**Student:** Three Ge sheets, each 8 nm thick, alternate with four $\mathrm{Si}_{0.3}\mathrm{Ge}_{0.7}$ layers, each 10 nm thick. The stack is coherent and symmetric, and its cut ends are free. If I double every SiGe thickness, twice as much SiGe squeezes the Ge. So the Ge strain doubles?

**Lecturer:** Fix the model first. The layers are linear elastic and share one length, stress acts along that length alone, and no outside force acts along it. Relaxed Ge is longer than relaxed SiGe by a fraction $f$, assumed to be 1.2 %. Strain is counted from each layer's own relaxed length, tension positive. SiGe is therefore stretched and Ge compressed.

Your doubling needs the SiGe to keep its stretch. But as the Ge shortens further, the shared length shrinks and the SiGe stretch falls. The compression grows, by less than a factor of two.

**Student:** Then doubling *every* layer should also do something.

**Lecturer:** No. At unchanged strains both forces double, so they still balance.

**Student:** And SiGe that is 10 % stiffer?

**Lecturer:** Force contains modulus times thickness, so stiffening acts like thickening: the compression grows by less than 10 %. If the SiGe is etched away and the ends stay free, nothing balances a force in the Ge, and its strain is zero.

**Student:** Signs are easy. Show me sizes.

**Lecturer:** Let $t_g,t_s$ be the total thicknesses and $E_g,E_s$ the Young's moduli of Ge and SiGe along the fin. To first order in $f$, the shared length and zero force per width give

$$\varepsilon_s-\varepsilon_g=f,\qquad E_gt_g\varepsilon_g+E_st_s\varepsilon_s=0.$$

Hence

$$\varepsilon_g=-\frac{fE_st_s}{E_st_s+E_gt_g},\qquad \varepsilon_s=\frac{fE_gt_g}{E_st_s+E_gt_g}.$$

With $r=E_st_s/(E_gt_g)$, multiplying $r$ by $q>1$ multiplies $\varepsilon_g$ by

$$\frac{q(1+r)}{1+qr},$$

which lies between 1 and $q$.

**Student:** Which moduli?

**Lecturer:** Take the fin along [100]. Zero transverse stress gives

$$E_g=\frac{(C_{11}-C_{12})(C_{11}+2C_{12})}{C_{11}+C_{12}}.$$

The compiled values $C_{11}=129$ GPa and $C_{12}=48$ GPa (Råsander 2015) yield $E_g=103$ GPa. For SiGe I assume $E_s=110$ GPa. Initially $r=1.78$.

| Condition | $\varepsilon_g$ (%) | $\varepsilon_s$ (%) | Factor on $\varepsilon_g$ |
|---|---:|---:|---:|
| Initial stack | −0.768 | 0.432 | 1 |
| SiGe thickness doubled | −0.937 | 0.263 | 1.22 |
| Every thickness doubled | −0.768 | 0.432 | 1 |
| SiGe stiffer by 10 % | −0.794 | 0.406 | 1.03 |
| SiGe removed | 0 | – | 0 |

**Student:** So in the second row there is twice the SiGe, but not twice the force.

**Lecturer:** Right. The SiGe strain drops from 0.432 % to 0.263 %. Twice the thickness at that smaller strain multiplies the force by 1.22, the same factor as the Ge strain. However thick the SiGe becomes, the model's Ge compression stays below $f$.

The thickness of each SiGe layer is varied in the plot of both strains, with the three Ge sheets kept at 8 nm each, $f$ at 1.2 %, $E_g$ at 103 GPa and $E_s$ at 110 GPa. As the SiGe thickens, its stretch fades and the Ge compression grows ever more slowly, approaching the limit $\varepsilon_g=-f$.

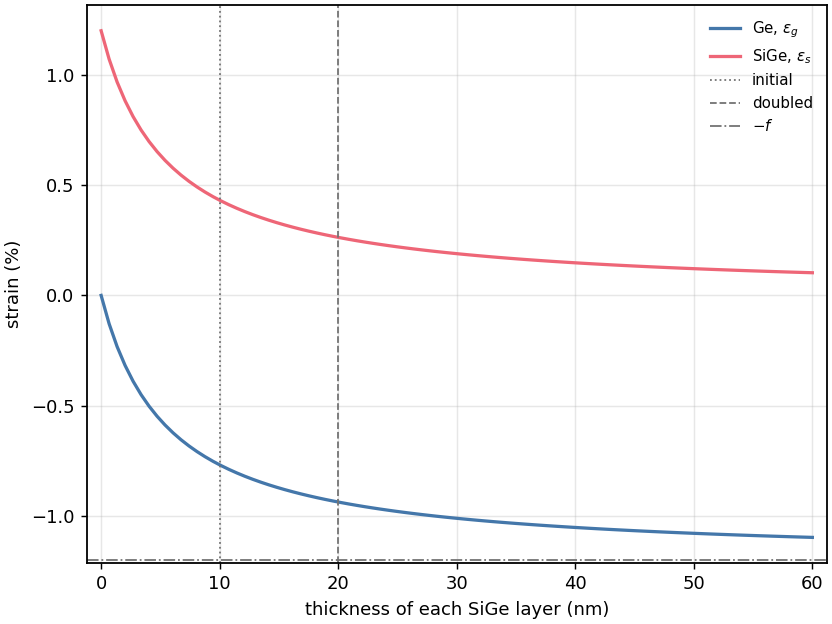

